## Jamming coverage of immobile silane fragments on a dimer row

Consider the surface atoms along one side of a dimer row on Si(100). Each atom carries one dangling bond and counts as one site, so the sites form a line. The growth model rests on these premises:

1. The row is infinitely long and all its sites are free at time $t=0$.
2. A silane molecule dissociates on two adjacent free sites. One site receives SiH$_3$ and the other H, or SiD$_3$ and D for the deuterated molecule.
3. Every adjacent free pair reacts at the same constant rate $k$, whatever the state of the sites around it. This rate is the sum over the two orientations of the fragments.
4. The fragments do not move, desorb or decompose further, and no other process fills or frees a site.

The coverage $\theta$ is the mean fraction of sites filled by either fragment. Since each event fills one site with SiH$_3$ and one with H, the coverage of each species is $\theta/2$.

### Rate equations for free runs

Let $P_n(t)$ be the probability that $n$ specified consecutive sites are all free, with no condition on the sites outside them. Premises 1 and 3 make this probability independent of position along the row. In particular,

$$
\theta(t)=1-P_1(t),\qquad P_n(0)=1 .
$$

A free run of $n$ sites can be destroyed in two ways:

- A molecule reacts on a pair inside the run. There are $n-1$ such pairs, and all are free when the run is free. The loss rate is $(n-1)kP_n$.
- A molecule reacts on a pair made of an end site and its neighbour outside the run. This requires $n+1$ consecutive free sites. The two ends together give the loss rate $2kP_{n+1}$.

No process creates a free site. Therefore, for every $n\ge 1$,

$$
\frac{dP_n}{dt}=-(n-1)kP_n-2kP_{n+1}.
$$

### Solution of the hierarchy

The internal losses are removed by the definitions

$$
Q_n=e^{(n-1)kt}P_n,\qquad u=1-e^{-kt}.
$$

Differentiation of $Q_n$ cancels the term with $n-1$:

$$
\frac{dQ_n}{dt}=-2k\,e^{(n-1)kt}P_{n+1}
=-2k\,e^{-kt}Q_{n+1}.
$$

Because $du/dt=ke^{-kt}$, this becomes

$$
\frac{dQ_n}{du}=-2Q_{n+1},\qquad Q_n(u=0)=1 .
$$

Integration gives

$$
Q_n(u)=1-2\int_0^u Q_{n+1}(v)\,dv .
$$

Inserting the same relation for $Q_{n+1}$, then for $Q_{n+2}$, and so on through $m$ integrations yields

$$
Q_n(u)=\sum_{j=0}^{m-1}\frac{(-2u)^j}{j!}+R_m,
$$

$$
R_m=(-2)^m\int_0^u\frac{(u-v)^{m-1}}{(m-1)!}\,Q_{n+m}(v)\,dv .
$$

The remainder can be bounded. A probability satisfies $0\le P_{n+m}\le 1$, and $e^{kt}=1/(1-u)$. Hence $Q_{n+m}(v)\le(1-u)^{-(n+m-1)}$ for $0\le v\le u<1$, and

$$
|R_m|\le\frac{(2u)^m}{m!}\,\frac{1}{(1-u)^{n+m-1}} .
$$

At fixed $u<1$ the factorial makes this bound vanish as $m\to\infty$. The sum becomes the exponential series, so $Q_n=e^{-2u}$ for every $n$. Returning to the original variables,

$$
P_n(t)=e^{-(n-1)kt}\exp\!\left[-2\left(1-e^{-kt}\right)\right].
$$

The case $n=1$ gives the coverage at any time:

$$
\theta(t)=1-\exp\!\left[-2\left(1-e^{-kt}\right)\right].
$$

### The jammed state

As $t\to\infty$, $e^{-kt}\to0$, and

$$
\boxed{\theta_\infty=1-e^{-2}}
$$

The numerical value is 0.8647. The free fraction is $e^{-2}$, or 0.1353. At the same time

$$
P_2(t)=e^{-kt}P_1(t)\to0 ,
$$

so the remaining free sites have no free neighbours. A molecule needs two adjacent free sites, and the row can accept no more molecules. The rate $k$ sets the time needed to approach this state but does not enter $\theta_\infty$.

The coverage levels off at $\theta_\infty$, short of a full row, as the probability $P_2$ of a free pair falls towards zero while the probability $P_1$ of a free site stays finite. The three quantities are plotted against the dimensionless time $kt$ for an infinite row that is initially free, so the curves hold for any value of $k$.

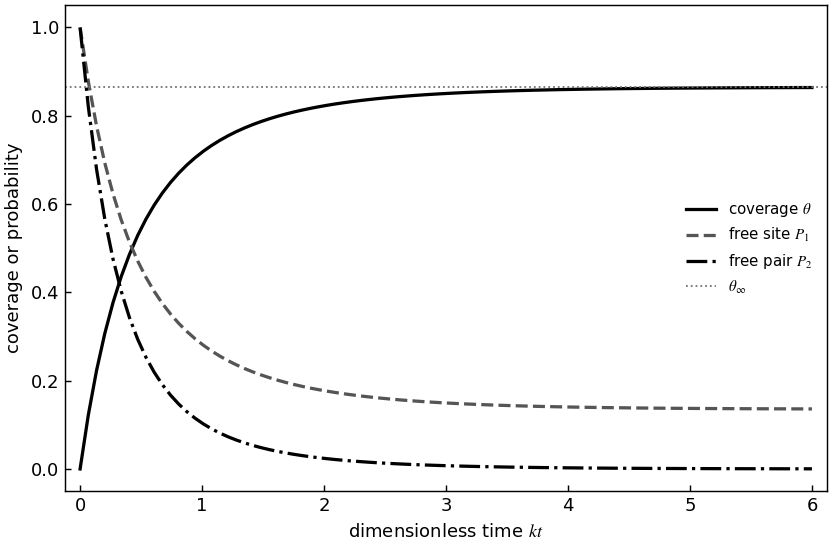

The pair probability also gives the reaction probability $s$ of an impinging molecule. Let $s_0$ be its value on the clean surface, and let the flux be constant. By premise 3 the reaction rate per site is $kP_2$, and initially it is $k$. Thus $s/s_0=P_2$. Solving the coverage equation for $e^{-kt}$ gives

$$
e^{-kt}=1+\tfrac12\ln(1-\theta),
$$

and therefore

$$
\frac{s}{s_0}=(1-\theta)\left[1+\tfrac12\ln(1-\theta)\right],
\qquad 0\le\theta<\theta_\infty .
$$

The bracket tends to zero at $\theta=1-e^{-2}$, while the factor $1-\theta$ remains positive. Adsorption stops because free pairs vanish, although single free sites remain.

### A row of finite length

The limit can be obtained independently by counting on a row of $L$ sites with inert ends. Let $E_L$ be the mean number of free sites left after jamming. Then $E_0=0$ and $E_1=1$.

For $L\ge2$, equal rates make the first molecule choose each of the $L-1$ pairs with equal probability. It leaves segments of $j$ and $L-2-j$ sites, where $j=0,\ldots,L-2$. These segments share no reactive pair and fill independently. Both segment lengths run through the same values, so

$$
(L-1)E_L=2\sum_{j=0}^{L-2}E_j .
$$

Define $G(x)=\sum_{L\ge0}E_Lx^L$. Since $0\le E_L\le L$, the series converges for $|x|<1$. Multiplying the recursion by $x^L$ and summing over $L\ge2$ gives

$$
xG'-G=\frac{2x^2}{1-x}G .
$$

The terms with $L=0$ and $L=1$ contribute zero to the left side. For $0<x<1$, division by $xG$ gives

$$
\frac{G'}{G}=\frac1x-2+\frac{2}{1-x}.
$$

The condition $G/x\to E_1=1$ as $x\to0$ fixes the integration constant:

$$
G(x)=\frac{x\,e^{-2x}}{(1-x)^2}.
$$

Since $x/(1-x)^2=\sum_{L\ge1}Lx^L$, multiplication by the series for $e^{-2x}$ yields

$$
E_L=\sum_{j=0}^{L-1}\frac{(-2)^j}{j!}(L-j).
$$

Extending this sum to infinity gives $(L+2)e^{-2}$, because

$$
\sum_{j=0}^{\infty}\frac{(-2)^j}{j!}=e^{-2},\qquad
\sum_{j=0}^{\infty}j\frac{(-2)^j}{j!}=-2e^{-2}.
$$

The added terms have total magnitude at most $\sum_{j>L}2^j/(j-1)!$, which tends to zero with increasing $L$. Consequently $E_L-(L+2)e^{-2}\to0$, and the filled fraction is

$$
1-\frac{E_L}{L}=1-e^{-2}\left(1+\frac2L\right)+\frac{\delta_L}{L},
\qquad \delta_L\to0 .
$$

Its limit for a long row is again $1-e^{-2}$.

### Numerical illustration: SiD$_4$ dosing of Si(100)

Apply the model to SiD$_4$ on Si(100), with gas and surface both at 250 K. The pressure is 10⁻⁵ torr and the molecular mass is 36.1 amu. The area per surface site is assumed to be $A=$ 0.15 nm², and the clean-surface reaction probability is assumed to be $s_0=$ 10⁻³. The times and area densities below are results of this model.

For an ideal gas with a Maxwell velocity distribution, the impingement flux is

$$
\Phi=\frac{p}{\sqrt{2\pi m k_{\mathrm B}T}},
$$

which equals 3.70 × 10¹⁵ cm⁻² s⁻¹. A long clean row has one adjacent pair per site, so equating the initial reaction rates per site gives

$$
k=s_0\Phi A .
$$

The result is $k=$ 0.00555 s⁻¹. After a dose lasting 300 s, $kt=$ 1.66, and the coverage is 0.802. The ratio $s/s_0$ is then 0.0374.

The time at which the coverage reaches a fraction $f$ of its jamming value follows from $\theta(t_f)=f\theta_\infty$:

$$
t_f=-\frac1k\ln\!\left[1+\tfrac12\ln\!\left(1-f\theta_\infty\right)\right].
$$

For $f=$ 0.99, this time is 627 s. In the jammed state the filled fraction is 0.865, shared equally by SiD$_3$ and D. The area density of SiD$_3$, and hence of silicon delivered by the gas, is

$$
n_{\mathrm{SiD_3}}=\frac{\theta_\infty}{2A},
$$

or 2.88 × 10¹⁴ cm⁻². The free fraction 0.135 consists of isolated sites on which a further SiD$_4$ molecule cannot dissociate under the stated premises.